# Reading a plot of result against averaging width

A plot like this shows how an averaging window recovers a bulk property. Here the system is a model chain of charged planes joined by alternating strong and weak bonds, solved in a self-consistent mean field. A small potential step is applied, the electrons respond, and a fraction $S$ of the step remains. Spreading the step into a ramp averages over bonds. There are two settings: the ramp's width $M$, in bonds, and the kind of bond on which it starts.

**1. Start at the left edge.** At $M=1$ there is no averaging. The two markers give the response of each bond type: $S_w\approx0.33$ for a weak bond, $S_s\approx0.02$ for a strong one.

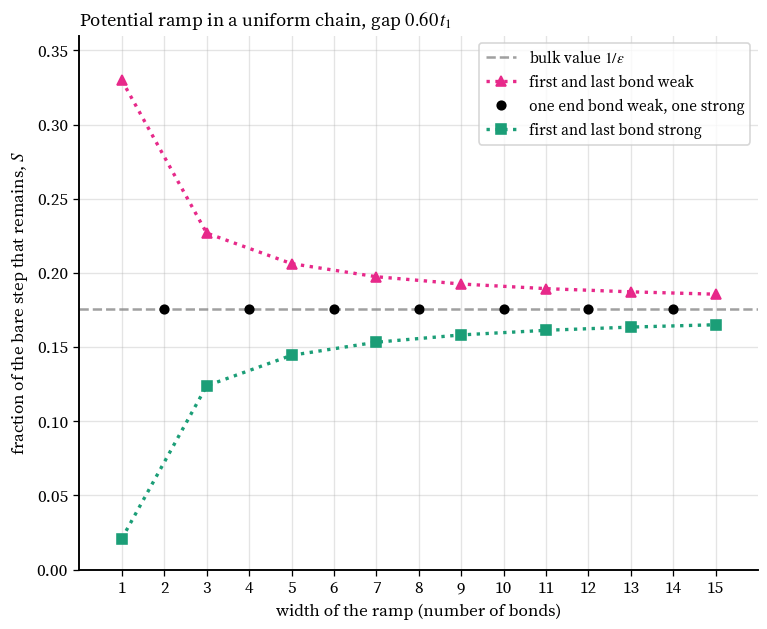

**2. Build a wider ramp.** For small steps the responses add, so a ramp's $S$ is the mean over its bonds. Three bonds with weak ends give

$$S=\frac{2(0.33)+0.02}{3}\approx0.227.$$

Check this against the magenta triangle at 3, then predict the teal square below it in the same way.

**3. Separate odd from even.** An even ramp contains equally many bonds of each kind. Follow the black points back to the narrowest ramp: one whole cell already suffices, and further widening gains nothing. An odd ramp always has one unpaired bond, whose weight is $1/M$. Its error is therefore

$$S-\frac1\varepsilon=\pm\frac{S_w-S_s}{2M},$$

where $\varepsilon$ is the bulk dielectric constant. Compare the triangles' heights above the dashed line at 5 and 15: three times the width leaves a third of the error. To bring it down to 0.001, an odd ramp would need about 155 bonds.

**4. Remove the error without a wide ramp.** In the product $MS$, the unpaired bond contributes the same amount at every odd width, so a difference cancels it. Read only the first two magenta triangles and compute

$$\frac{3S(3)-1\,S(1)}{3-1}.$$

Find your result on the vertical axis: it falls on the dashed line, though both triangles lie well above it.